\section*{One cut branch in a square mesh: the problem}

An electromigration test structure is a large square mesh of identical straight metal branches. A direct current flows along the rows. Before the stress begins, a laser removes one row branch. The far supply is then set so that, far from the cut, each row branch carries the current $I$ and each column branch carries none.

\textbf{Data.}
\begin{itemize}
\item Far current per row branch: $I=1.5\,\mathrm{mA}$.
\item Resistance of each branch: $R=5\,\Omega$.
\item Branch width and thickness: $w=500\,\mathrm{nm}$ and $d=200\,\mathrm{nm}$.
\item Assumed exponent of the life law: $n=2$.
\item Assumed median life of a branch that carries $I$: $t_0=1000\,\mathrm{h}$.
\end{itemize}

\textbf{Model.} The mesh is treated as infinite. Its crossings have no resistance, the branch resistances stay constant, and current is spread evenly over each cross-section. All branches have the same temperature, and their median life follows $t=Kj^{-n}$, with $j$ the magnitude of the current density and $K$ a common constant.

\textbf{Find} (a) the voltage across the gap; (b) the current and current density in the two row branches directly beside it; (c) the currents in the branches that meet its ends; (d) the median life of the side branches; (e) the far current at which the side branches regain the life $t_0$.

\section*{Solution, with comments at each step}

\paragraph{Names and signs.}
Nodes are labelled $(m,r)$, with $m$ the column and $r$ the row. Row current is positive toward increasing $m$. The gap lies between $A=(0,0)$ and $B=(1,0)$. Directly above these nodes lie $C=(0,1)$ and $D=(1,1)$. Before the cut, the potential is $-IRm$, so the voltage from $A$ to $B$ is
\begin{equation}
V_0=IR=(1.5\,\mathrm{mA})(5\,\Omega)=7.50\,\mathrm{mV}.
\end{equation}

\paragraph{Comment 1: a cut can be replaced by two sources.}
Put the missing branch back, and let it carry
\begin{equation}
s=\frac{\phi_A-\phi_B}{R}.
\end{equation}
Now inject a current $s$ at $A$ from outside and withdraw $s$ at $B$. If $J_A$ is the total current leaving $A$ through its other three branches, Kirchhoff's current law gives
\begin{equation}
J_A+s=s,\qquad\text{hence}\qquad J_A=0.
\end{equation}
This is the node equation of the cut mesh. The same cancellation occurs at $B$, and no other node equation changes. The cut mesh therefore has the same potentials as a complete mesh with this source pair. The value of $s$ is still unknown, because it depends on the voltage that the sources help to produce.

\paragraph{Comment 2: the response must fade far away.}
Write the potential as $\phi_{m,r}=-IRm+\psi_{m,r}$. The first part satisfies the source-free node equations. The correction obeys
\begin{equation}
4\psi_{m,r}-\psi_{m+1,r}-\psi_{m-1,r}-\psi_{m,r+1}-\psi_{m,r-1}
=sR\,(\delta_{m,0}-\delta_{m,1})\,\delta_{r,0}.
\end{equation}
With $\mathrm{i}^2=-1$, a solution is
\begin{equation}
\psi_{m,r}=\frac{sR}{4\pi^2}\int_{-\pi}^{\pi}\!\int_{-\pi}^{\pi}
\frac{e^{\mathrm{i}(mx+ry)}\,(1-e^{-\mathrm{i}x})}
{4-2\cos x-2\cos y}\,dx\,dy .
\end{equation}
Applying the left side of the node equation multiplies the integrand by the denominator. The remaining integral gives the two Kronecker deltas.

The point $x=y=0$ needs a check, since the denominator vanishes there. On the integration square, $1-\cos x\ge 2x^2/\pi^2$, and likewise for $y$. Also $|1-e^{-\mathrm{i}x}|\le |x|$. The factor multiplying $e^{\mathrm{i}(mx+ry)}$ is thus bounded in magnitude by
\begin{equation}
\frac{\pi^2}{4}\,\frac{|x|}{x^2+y^2}
\le\frac{\pi^2}{4\sqrt{x^2+y^2}},
\end{equation}
which is integrable in two dimensions. The Riemann--Lebesgue lemma then gives $\psi_{m,r}\to0$ far from the gap, so the far branch currents satisfy the supply condition.

No other solution that satisfies the supply condition gives different currents. Let $\chi_{m,r}$ be the difference of two such solutions. The steps $\chi_{m+1,r}-\chi_{m,r}$ and $\chi_{m,r+1}-\chi_{m,r}$ tend to zero far from the gap, so they are bounded, and each equals the mean of its values at the four neighbouring nodes. By Liouville's theorem for the square lattice each step is constant, and its limit at infinity makes that constant zero. Hence $\chi$ is a constant, which changes no current.

\paragraph{Comment 3: one factor describes each row.}
Consider the row branch from $(0,r)$ to $(1,r)$. Define its response factor $g_r$ by
\begin{equation}
\psi_{0,r}-\psi_{1,r}=sR\,g_r .
\end{equation}
The subtraction produces $(1-e^{\mathrm{i}x})(1-e^{-\mathrm{i}x})=2-2\cos x$. The part of $e^{\mathrm{i}ry}$ that is odd in $y$ integrates to zero, which leaves
\begin{equation}
g_r=\frac{1}{4\pi^2}\int_{-\pi}^{\pi}\!\int_{-\pi}^{\pi}
\frac{\cos(ry)\,(1-\cos x)}{2-\cos x-\cos y}\,dx\,dy .
\end{equation}
The factor has no unit. It is the fraction of the source current $s$ that passes through the chosen branch of the complete mesh.

\paragraph{Comment 4: the inner integral is elementary.}
Set $v=1-\cos y$. For $v>0$, the standard integral
\begin{equation}
\frac1{2\pi}\int_{-\pi}^{\pi}\frac{dx}{c-\cos x}
=\frac1{\sqrt{c^2-1}},\qquad c>1,
\end{equation}
with $c=1+v$ gives
\begin{align}
\frac1{2\pi}\int_{-\pi}^{\pi}\frac{1-\cos x}{1+v-\cos x}\,dx
&=1-\frac{v}{\sqrt{(1+v)^2-1}}\nonumber\\
&=1-\sqrt{\frac{v}{v+2}} .
\end{align}
The numerator was rewritten as $(1+v-\cos x)-v$. Call the result $h(y)$. Since $h$ is even,
\begin{equation}
g_r=\frac1\pi\int_0^\pi \cos(ry)\,h(y)\,dy .
\end{equation}

\paragraph{Comment 5: the outer integral shows where $\pi$ enters.}
For $0<y<\pi$, $dv=\sin y\,dy$ and $\sin y=\sqrt{v(2-v)}$. Hence
\begin{equation}
\sqrt{\frac{v}{v+2}}\,dy=\frac{dv}{\sqrt{4-v^2}} .
\end{equation}
For the branch across the gap, $r=0$, so
\begin{equation}
g_0=1-\frac1\pi\int_0^2\frac{dv}{\sqrt{4-v^2}}
=1-\frac12=\frac12 .
\end{equation}
For the adjacent row, $\cos y=1-v$. The constant term in $h$ contributes zero, and
\begin{align}
g_1&=-\frac1\pi\int_0^2\frac{1-v}{\sqrt{4-v^2}}\,dv\nonumber\\
&=-\frac1\pi\left(\frac\pi2-2\right)
=\frac2\pi-\frac12 .
\end{align}
The integral of $1/\sqrt{4-v^2}$ supplies $\pi/2$, and the integral of $v/\sqrt{4-v^2}$ supplies 2. Their combination leaves a term $2/\pi$ in the side-branch response.

\paragraph{Comment 6: why the gap voltage doubles.}
The restored branch carries its original current $I$ plus the response $sg_0$. Its total current must equal the source current:
\begin{equation}
s=I+sg_0=I+\frac s2,\qquad s=2I .
\end{equation}
The voltage across the gap is therefore
\begin{equation}
V_{\rm gap}=sR=2IR
=2(1.5\,\mathrm{mA})(5\,\Omega)
=15\,\mathrm{mV}.
\end{equation}
This answers (a). The current $s$ belongs to the equivalent complete mesh. The physical gap carries no current.

A Th\'evenin argument gives the same voltage. Between adjacent nodes, the complete mesh has resistance $g_0R=R/2$. Let $R'$ be the resistance between these nodes after the branch is removed. The branch and the rest of the mesh are in parallel, so
\begin{equation}
\frac1{R'}+\frac1R=\frac2R,\qquad R'=R .
\end{equation}
Reconnecting a branch $R$ must restore the current $I$. The open-circuit voltage is then $I(R'+R)=2IR$.

\paragraph{Comment 7: the side-branch current.}
The branch $CD$ had current $I$ before the cut. It gains $sg_1$, so
\begin{equation}
I_1=I+2I\left(\frac2\pi-\frac12\right)=\frac4\pi I .
\end{equation}
Reflection in the row of the gap gives the same current in the branch directly below. Numerically,
\begin{equation}
I_1=\frac4\pi(1.5\,\mathrm{mA})=1.910\,\mathrm{mA},
\end{equation}
an increase of $27.3\%$. The cross-section is
\begin{equation}
S=wd=(500\,\mathrm{nm})(200\,\mathrm{nm})
=0.100\,\mu\mathrm{m}^2 .
\end{equation}
The far and side current densities are
\begin{align}
j_0&=\frac IS=15\,\mathrm{mA}/\mu\mathrm{m}^2,\\
j_1&=\frac{I_1}{S}=19.1\,\mathrm{mA}/\mu\mathrm{m}^2 .
\end{align}
These values answer (b).

\paragraph{Comment 8: the two side branches do not take half each.}
Giving half of the displaced current to each side branch would predict $3I/2$. That estimate ignores the rows farther out. Their share follows from the Fourier series
\begin{equation}
h(y)=g_0+2\sum_{r=1}^{\infty}g_r\cos(ry).
\end{equation}
The function $h$ is continuous and piecewise smooth, so the series may be evaluated at $y=0$. There $h(0)=1$, and
\begin{equation}
\sum_{r=1}^{\infty}g_r=\frac{1-g_0}{2}=\frac14 .
\end{equation}
Each of the rows $r$ and $-r$ gains $2Ig_r$. The sum of all gains is
\begin{equation}
2\sum_{r=1}^{\infty}2Ig_r=I,
\end{equation}
which equals the current removed from the gap. The two nearest branches together take the fraction
\begin{equation}
\frac{2(I_1-I)}I=2\left(\frac4\pi-1\right)=0.546
\end{equation}
of it. The rest passes through more distant rows.

For the second row, $\cos(2y)=1-4v+2v^2$. The same substitution gives
\begin{equation}
g_2=-\frac1\pi\left(\frac\pi2-8+2\pi\right)
=\frac8\pi-\frac52 .
\end{equation}
The branch two rows from the gap therefore carries
\begin{equation}
I_2=I(1+2g_2)=\left(\frac{16}{\pi}-4\right)I
=1.639\,\mathrm{mA}.
\end{equation}

\paragraph{Comment 9: the branches at the gap's ends.}
No further integral is needed here. Reflection in the vertical line midway between $A$ and $B$ reverses the potential measured from that line. Hence $\phi_A-\phi_C=\phi_D-\phi_B$. Let $I_v$ be the current from $A$ to $C$; the current from $D$ to $B$ is also $I_v$. The path $A\to C\to D\to B$ must have the gap voltage:
\begin{equation}
2IR=I_vR+\frac4\pi IR+I_vR .
\end{equation}
It follows that
\begin{equation}
I_v=\left(1-\frac2\pi\right)I=0.545\,\mathrm{mA}.
\end{equation}
The column branch below $A$ also carries $I_v$ away from $A$, and the one below $B$ carries $I_v$ toward $B$. These four column branches carried no current before the cut.

At $B$, two column branches bring in current and the next row branch takes it away. Its current is
\begin{equation}
I_c=2I_v=\left(2-\frac4\pi\right)I=1.09\,\mathrm{mA}.
\end{equation}
By reflection, the row branch that feeds $A$ carries the same current. Thus the cut loads the branches beside the gap and relieves the two in line with it. These currents answer (c).

\paragraph{Comment 10: from current to life.}
The side and reference branches have the same cross-section, temperature and constant $K$. Their life ratio is
\begin{equation}
\frac{t_1}{t_0}=\left(\frac{j_1}{j_0}\right)^{-n}
=\left(\frac{I_1}{I}\right)^{-n}
=\left(\frac\pi4\right)^n .
\end{equation}
The factor multiplies the original life; it is not the fraction lost. With the assumed exponent and reference life,
\begin{equation}
t_1=(1000\,\mathrm{h})\left(\frac\pi4\right)^{2}
=617\,\mathrm{h}.
\end{equation}
The side branches lose $38.3\%$ of the reference life. This answers (d) for the model. Because the cut precedes the stress, the law is applied to one constant current from the start, and no earlier damage has to be added.

\paragraph{Comment 11: restoring the life by lowering the supply.}
The mesh equations are linear. If the far current is changed to $I_{\rm new}$, the side current becomes $4I_{\rm new}/\pi$. At unchanged temperature, the life $t_0$ returns when this equals the original $I$:
\begin{equation}
I_{\rm new}=\frac\pi4 I
=\frac\pi4(1.5\,\mathrm{mA})=1.178\,\mathrm{mA}.
\end{equation}
This answers (e). The exponent $n$ cancels, since equal current density gives equal life for any $n$ in the stated law. The required reduction of the supply is
\begin{equation}
1-\frac{I_{\rm new}}I=1-\frac\pi4,
\end{equation}
or $21.5\%$.

The side-branch curve meets the life $t_0$ at a far current of $1.178\,\mathrm{mA}$, while the curve for the far row branches meets it at $1.5\,\mathrm{mA}$. Both median lives are plotted against the far current $I_{\rm new}$ at unchanged temperature, with $n=2$ and $t_0=1000\,\mathrm{h}$ held fixed. At every far current shown, the side branches have the shorter life.

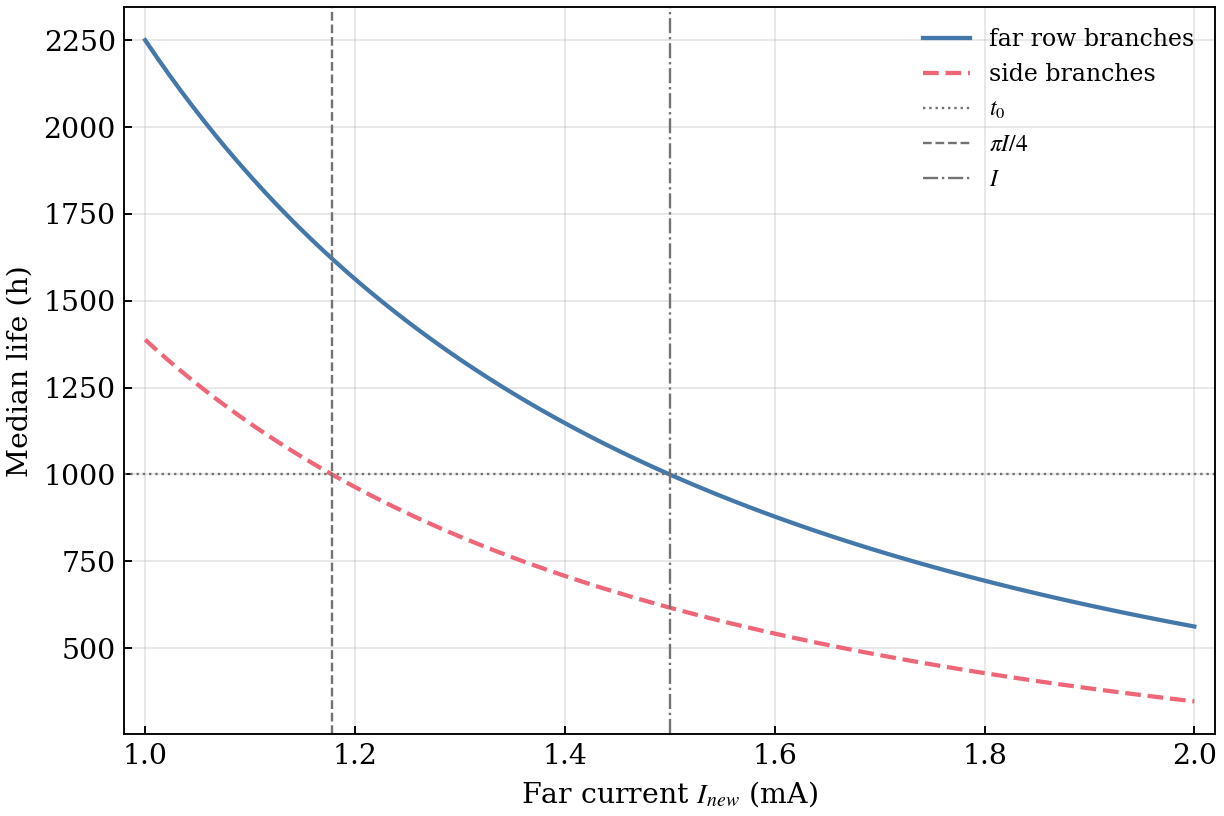

\section*{Results}

\begin{center}
\begin{tabular}{lll}
Quantity & Formula & Value\\ \hline
Gap voltage & $2IR$ & $15\,\mathrm{mV}$\\
Side-branch current & $4I/\pi$ & $1.910\,\mathrm{mA}$\\
Side current density & $4I/(\pi wd)$ & $19.1\,\mathrm{mA}/\mu\mathrm{m}^2$\\
Column current at gap ends & $(1-2/\pi)I$ & $0.545\,\mathrm{mA}$\\
Row current in line with gap & $(2-4/\pi)I$ & $1.09\,\mathrm{mA}$\\
Side-branch median life & $(\pi/4)^n t_0$ & $617\,\mathrm{h}$\\
Far current for life $t_0$ & $\pi I/4$ & $1.178\,\mathrm{mA}$
\end{tabular}
\end{center}